# Entropy stabilisation temperature on a finite-temperature hull

Each quoted line is a step of the argument, and the comment under it supplies the premises and the missing algebra.

## 1. The height

> "The phase lies $\Delta G$ above the facet."

The pressure is fixed and no matter enters or leaves. $G$, $H$ and $S$ are counted per atom. The phase has composition $\mathbf c$. The corners of the facet are competing phases $k$ with fixed compositions $\mathbf c_k$. Let $f_k$ be the fraction of all atoms that sits in phase $k$ after decomposition. Conservation of atoms requires

$$\sum_k f_k=1,\qquad \sum_k f_k\,\mathbf c_k=\mathbf c,\qquad f_k\ge 0 .$$

The corners of a simplex are affinely independent, so these equations have one solution. It contains compositions and no temperature. The height is

$$\Delta G=G-\sum_k f_kG_k ,$$

positive when the phase lies above the facet. $\Delta H$ and $\Delta S$ are defined with the same $f_k$.

## 2. The slope

> "$d\Delta G/dT=-\Delta S$."

At fixed pressure and composition, $dG=-S\,dT$ for each phase. Comment 1 gives $df_k/dT=0$, so no term $G_k\,df_k/dT$ appears:

$$\frac{d\Delta G}{dT}=-S+\sum_k f_kS_k=-\Delta S .$$

## 3. The crossing

> "For constant $\Delta H$ and $\Delta S$ the crossing is at $T^*=\Delta H/\Delta S$."

The two constancies are one premise. Differentiating $\Delta H=\Delta G+T\Delta S$ and inserting the slope gives

$$\frac{d\Delta H}{dT}=-\Delta S+\Delta S+T\frac{d\Delta S}{dT}=T\frac{d\Delta S}{dT}.$$

For $T>0$, one difference is therefore constant over an interval if the other is. In that interval $\Delta G=\Delta H-T\Delta S$, which vanishes at

$$T^*=\frac{\Delta H}{\Delta S}.$$

With $\Delta H>0$ and $\Delta S>0$ the phase lies above the facet for $T<T^*$ and below it for $T>T^*$. With $\Delta H>0$ and $\Delta S\le 0$ there is no crossing at positive temperature.

## 4. From the facet to the hull

> "So the phase reaches the hull at $T^*$."

This step needs another premise. Let $D$ run over all decompositions into competing phases. The height above the hull of the competitors is

$$h=G-\min_D\sum_k f_k^{D}G_k=\max_D\Delta G_D .$$

The phase is stable against decomposition when $h\le 0$, that is, when every $\Delta G_D\le 0$. For one chosen facet, $h\ge\Delta G>0$ at all $T<T^*$. Its $T^*$ is thus a lower bound on the temperature at which the phase reaches the hull. If the chosen facet is still the lowest decomposition at $T^*$, then $h(T^*)=0$ and the bound is attained.

## 5. The mixing entropy

> "Ideal mixing gives $\Delta S=y\,k_B\ln N$ per atom."

Let a fraction $y$ of all atoms occupy the mixing sublattice. A crystal of $n$ atoms then has $M=yn$ mixing sites, shared equally by $N$ species. If all arrangements are equally probable, their number is

$$W=\frac{M!}{\left[(M/N)!\right]^N}.$$

Stirling's formula, $\ln M!\simeq M\ln M-M$ for large $M$, gives

$$\ln W\simeq M\ln M-M-N\left[\frac MN\ln\frac MN-\frac MN\right]=M\ln N .$$

Dividing $k_B\ln W$ by $n$ gives $y\,k_B\ln N$ per atom.

This equals $\Delta S$ under two further premises: the competing phases are ordered, with no configurational entropy, and all other entropy contributions of the mixed phase equal the weighted sum over the competitors. Then

$$T^*=\frac{\Delta H}{y\,k_B\ln N}\qquad(\Delta H\text{ per atom}).$$

There are $1/y$ atoms per mixing site, so an enthalpy counted per mixing site is $\Delta H/y$ and is divided by $k_B\ln N$ without the factor $y$.

## 6. Competing solutions

> "The competitors are the pure end members."

A solution of another composition can compete too. Take an oxide with one cation site per formula unit, and count Gibbs energies per cation, relative to the stable binary oxides. Let cation $i$ cost a constant enthalpy $w_i$ when it enters the solution, and let the mixing be ideal. For amounts $n_i$ with sum $n$,

$$\mathcal G=\sum_i n_i\left(w_i+k_BT\ln\frac{n_i}{n}\right).$$

Differentiating the logarithms adds $k_BT(1-\sum_i n_i/n)=0$, so with $x_j=n_j/n$

$$\mu_j=\frac{\partial\mathcal G}{\partial n_j}=w_j+k_BT\ln x_j .$$

*Necessity.* If $\mu_j>0$, moving a small amount $\epsilon$ of cation $j$ into its binary oxide changes $\mathcal G$ by $-\epsilon\mu_j<0$ to first order. The solution is then above the hull.

*Sufficiency.* Compare a solution $\mathbf x'$ with the potentials $\mu_i$ of the solution $\mathbf x$:

$$\sum_i x'_i(w_i+k_BT\ln x'_i)-\sum_i x'_i\mu_i=k_BT\sum_i x'_i\ln\frac{x'_i}{x_i}\ge 0 .$$

The inequality follows from $\ln z\ge 1-1/z$: the last sum is at least $1-\sum x_i$, taken over the species present in $\mathbf x'$, and this is not negative. If also all $\mu_i\le 0$, the binary oxides, at zero, lie on or above the same plane. Adding up any assembly of solutions and binary oxides with the overall composition $\mathbf x$ gives at least $\sum_i x_i\mu_i$, which is the Gibbs energy of the solution itself.

For the equimolar solution $x_j=1/N$, and the condition $\mu_j\le 0$ for all $j$ becomes

$$T\ge T_h=\frac{\max_j w_j}{k_B\ln N}\qquad(\max_j w_j>0).$$

The facet of the $N$ binary oxides has $\Delta H=y\,\bar w$, with $\bar w$ the mean of the $w_i$. Hence $T^*=\bar w/(k_B\ln N)\le T_h$, with equality when all $w_i$ are equal. Equal costs are the premise under which $T^*$ is the hull temperature in this model.

## 7. Numbers for rocksalt (Mg,Co,Ni,Cu,Zn)O

> "Insert $N=5$ and $y=1/2$."

Half of the atoms in the rocksalt oxide are cations, so $y=1/2$. The facet consists of the five binary oxides, each with one oxygen per cation, so each $f_k=1/5$.

The costs are assumed model parameters: $w$ = 150 meV per cation for Cu and for Zn, and zero for Mg, Co and Ni. The temperatures below belong to this model.

The enthalpy above the facet is $\Delta H=y\cdot\tfrac25 w$ = 30.0 meV per atom. The mixing entropy is $y\,k_B\ln 5$ = 0.0693 meV/K per atom. Their ratio is

$T^*$ = 433 K.

The costs are unequal, so comment 6 sets the hull temperature:

$T_h=w/(k_B\ln 5)$ = 1080 K, which is $\tfrac52T^*$.

The height at $T^*$ shows what the five-oxide facet misses. There $w/(k_BT^*)=\tfrac52\ln 5$, and the equimolar solution has zero Gibbs energy relative to the binary oxides. Let Cu and Zn leave it until their potentials vanish. Each then has the cation fraction

$$x_s=e^{-w/(k_BT^*)}=5^{-5/2},$$

which is 0.0179. Mg, Co and Ni share the rest equally, $x_r=(1-2x_s)/3$, and have the negative potential $k_BT^*\ln x_r$. All potentials are now zero or negative, so by comment 6 no assembly lies below the plane they define. The remaining solution, CuO and ZnO all lie on that plane, so their mixture is the hull at the equimolar composition. Its Gibbs energy per cation is $\tfrac35k_BT^*\ln x_r$. The height of the equimolar phase per atom is therefore

$$h(T^*)=-\tfrac35\,y\,k_BT^*\ln x_r ,$$

which is 12.7 meV. Between $T^*$ and $T_h$ the five-cation phase lies below the facet of its binary oxides but above the hull. From $T_h$ upwards it is on the hull.

The height above the five-oxide facet reaches zero at $T^*$, well before the height above the hull does so at $T_h$. Both are plotted against temperature for the equimolar phase, with $w$ fixed at 150 meV per cation for Cu and Zn and zero cost for the other cations. Below $T_h$ the hull is found as at $T^*$, with $x_s=e^{-w/(k_BT)}$ at each temperature.

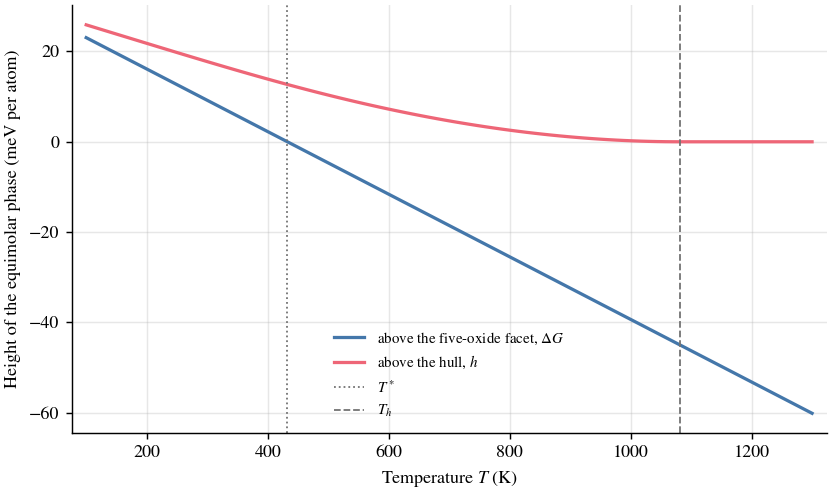

